Appendix: Zero-phase-fraction lines and the structure of nodes

1. Premises and conventions

Pressure is fixed and there are c components. The vector X holds the overall mole fractions, all positive, and T is the temperature. A phase i has composition x_i, with entries summing to 1, and Gibbs energy per atom g_i(x,T). Its fraction f_i is the share of all atoms that it contains. A dot denotes the scalar product over components.

A two-dimensional molar section is a rectangle whose points z = (z₁,z₂) fix T and X smoothly. An isopleth has T on one axis and a composition variable on the other. The premises are:

(P1) Each g_i is continuous on the closed composition simplex. Inside it, g_i is smooth with positive curvature in every direction that conserves the sum of mole fractions. Compositions that minimise g_i − μ·x, for any chemical potentials μ, lie inside.

(P2) At each point of the section, the phases that touch the common tangent plane have linearly independent compositions. At most c phases therefore touch it, which excludes temperatures at which c+1 phases coexist at a point of the section.

(P3) At most two touching phases have zero fraction at any point. The offsets q defined below have a nonzero gradient if there is one such phase, and an invertible 2×2 Jacobian if there are two. Nodes do not lie on the edges, and lines meet the edges transversally, away from the corners.

2. Equilibrium conditions

Define the distance of phase i from the plane given by μ:

ψ_i(μ,T) = min over x of [g_i(x,T) − μ·x].

Equilibrium is equivalent to

ψ_i ≥ 0, f_i ≥ 0, f_i ψ_i = 0, Σ f_i x_i = X.   (1)

These conditions suffice: any competing mixture f′, x′ with the same X has energy Σ f′_i g_i(x′_i) ≥ Σ f′_i μ·x′_i = μ·X, and the mixture in (1) attains this value. They are necessary because the lower convex envelope of the Gibbs energies has a supporting plane at X, which every phase present must touch.

The solution is unique. A plane supporting the envelope at X touches all phases of every equilibrium at X. It is tangent to the smooth surface of a phase present, which fixes μ. Strict convexity fixes the touching compositions, and their independence fixes the fractions. Since limits of equilibria are equilibria, uniqueness makes μ and f_i continuous over the section.

3. Linearisation at a boundary point

At a point z₀, let S be the set of n phases with positive fractions f_i⁰. Let a and b label the touching phases of zero fraction. All other phases have ψ > 0 and stay absent nearby.

The envelope theorem gives

dψ_i = −x_i·dμ − s_i dT, with s_i = −∂g_i/∂T.

The composition responds as dx_i = χ_i dμ + τ_i dT. The matrix χ_i = −∂²ψ_i/∂μ² is symmetric. By (P1) it is positive semidefinite, with null vectors proportional to (1,…,1).

Let K = Σ_S f_i⁰χ_i and h = Σ_S f_i⁰τ_i, and let φ_i be the change of f_i. To first order,

K dμ + h dT + Σ_S φ_i x_i + Σ_a f_a x_a = dX,   (2)
x_i·dμ = −s_i dT for i in S.   (3)

Let V be the space of vectors v with x_i·v = 0 for all i in S. It does not contain (1,…,1), since x_i·(1,…,1) = 1. Hence K is positive definite on V. For any vector y, let Ny be the element of V that satisfies w·K(Ny) = w·y for all w in V.

By independence there is a vector m₀ with x_i·m₀ = −s_i for all i in S. Equation (3) then gives dμ = m₀dT + v with v in V. Projecting (2) on V removes the φ_i and gives

v = N[dX − (h + Km₀)dT − Σ_b f_b x_b].

Inserting this into dψ_a yields

ψ_a = q_a + Σ_b M_ab f_b, with M_ab = x_a·N x_b,   (4)
q_a = −x_a·N[dX − (h + Km₀)dT] − (s_a + x_a·m₀)dT.

M is symmetric and positive definite. Indeed, for y = Σ u_a x_a, one has u·Mu = (Ny)·K(Ny). This vanishes only if Ny = 0, which puts y in the span of the x_i of S. Independence then requires u = 0.

The components of (2) outside V fix the φ_i. The linear system is thus invertible for each choice of phases present, and the implicit function theorem supplies a smooth solution branch for each choice. Two branches that differ by phase a agree where f_a = 0 and ψ_a = 0, so they share one boundary curve.

4. One phase of zero fraction: an ordinary boundary

For a single phase j, (4) reads ψ_j = q_j + M_jj f_j. If q_j > 0, phase j is absent. If q_j < 0, it is present with f_j = −q_j/M_jj. The boundary is a smooth arc through z₀, and crossing it changes the set of phases by j alone.

5. Two phases of zero fraction: a node

For phases j and k, conditions (1) and (4) are the minimum conditions of ½ f·Mf + q·f over f_j, f_k ≥ 0. This function is strictly convex, so each q gives one solution:

• S, with n phases: q_j > 0 and q_k > 0.
• S+j, with n+1 phases: q_j < 0 and q_k > (M_jk/M_jj) q_j.
• S+k, with n+1 phases: q_k < 0 and q_j > (M_jk/M_kk) q_k.
• S+j+k, with n+2 phases: both entries of −M⁻¹q are positive.

These four sectors fill the q plane. The invertible Jacobian carries them to four sectors of the section, which are tangent to the four fields. Independence requires n+2 ≤ c.

The line of phase j consists of two rays:

q_j = 0 with q_k > 0, between S and S+j;
q = −f_k (M_jk, M_kk) with f_k > 0, between S+k and S+j+k.

Exchanging j and k gives the other line. The two lines cross at the node, and each has a kink there if M_jk ≠ 0.

The sign of M_jk orients the kinks. Extend the first ray beyond the node to q_j = 0, q_k = −1. There −M⁻¹q = (−M_jk, M_jj)/det M. If M_jk < 0, both entries are positive and the extension enters S+j+k. If M_jk > 0, it enters S+k. By symmetry, both boundaries of S extend into the (n+2)-phase field in the first case, and into the (n+1)-phase fields in the second.

6. The lines as a whole

Let Z_k be the set of points where f_k = 0 and ψ_k = 0. By sections 4 and 5 it is the boundary, inside the section, of the region where phase k is present. Every field boundary belongs to such a set: where all touching phases have positive fractions, continuity keeps the set of phases unchanged nearby.

Z_k is closed by continuity, hence compact. Near each interior point it is a single arc, smooth or kinked, and at an edge it ends transversally. It is therefore a compact one-dimensional manifold. By the classification of such manifolds, each of its components is a closed loop or an arc with both ends on the edges.

Result: under (P1)–(P3), every field boundary is part of a zero-phase-fraction line, which closes on itself or ends at the edges. A node is the crossing of two such lines, where fields of n, n+1, n+1 and n+2 phases meet.

7. Illustration: isopleth of a model Cu–Al–Mn–Ti alloy

Let α, β and γ be ideal solutions, g_i = Σ_m x_m(G_im + k_B T ln x_m), where m runs over the components. Minimisation gives

ψ_i = −k_B T ln Σ_m exp[(μ_m − G_im)/k_B T].

With α present, a touching phase a = β or γ has x_am = κ_am x_αm, where κ_am = exp(−Δ_am/k_B T) and Δ_am = G_am − G_αm. The assumed Δ, in meV per atom and in the order Cu, Al, Mn, Ti, are

β: 15, −60, 30, −105
γ: 10, 30, −95, 40

The mole fractions of Mn and Ti are fixed at 0.05 and 0.02. The axes are T and the Al mole fraction x, with Cu as the balance.

At the edge of the α field, x_α = X. With F_a = Σ_m (κ_am − 1)X_m, (4) becomes

q_a = −k_B T F_a, M_ab = k_B T Σ_m X_m(κ_am − 1)(κ_bm − 1),

to first order in F_a. The node solves F_β = F_γ = 0 and lies at T₀ = 782.6 K and x₀ = 0.0787. There M_βγ/k_B T₀ = −0.106, which is negative, so both boundaries of the α field extend into the three-phase field.

The γ line obeys dF_γ = 0 beside α, and dF_γ = (M_βγ/M_ββ)dF_β where β is present. Its slope dT/dx changes from −11.5 to 5.88 K per atomic percent of Al.

The Al mole fraction x is varied at fixed mole fractions 0.05 of Mn and 0.02 of Ti; the curves are the two boundaries of the α field, at the upper left, extended beyond the node. The markers show where the β and γ lines actually run once the other phase is present. Both extensions depart from the markers into the α+β+γ field at the lower right.

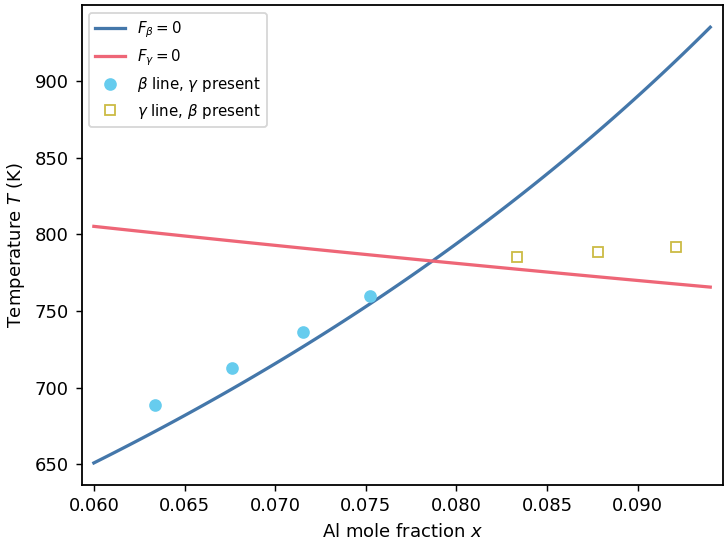

Away from the node, mass balance gives x_αm = X_m/[1 + Σ_a f_a(κ_am − 1)]. The sum Σ_m (κ_am − 1)x_αm is zero for a present phase a and negative for an absent one. Solving these conditions at four points around the node gives:

• x = 0.0587, T = 842.6 K: α
• x = 0.0987, T = 842.6 K: α+β, f_β = 0.0535
• x = 0.0587, T = 722.6 K: α+γ, f_γ = 0.0304
• x = 0.0987, T = 722.6 K: α+β+γ, f_β = 0.101, f_γ = 0.0338

The fields contain 1, 2, 2 and 3 phases, as the result requires for n = 1.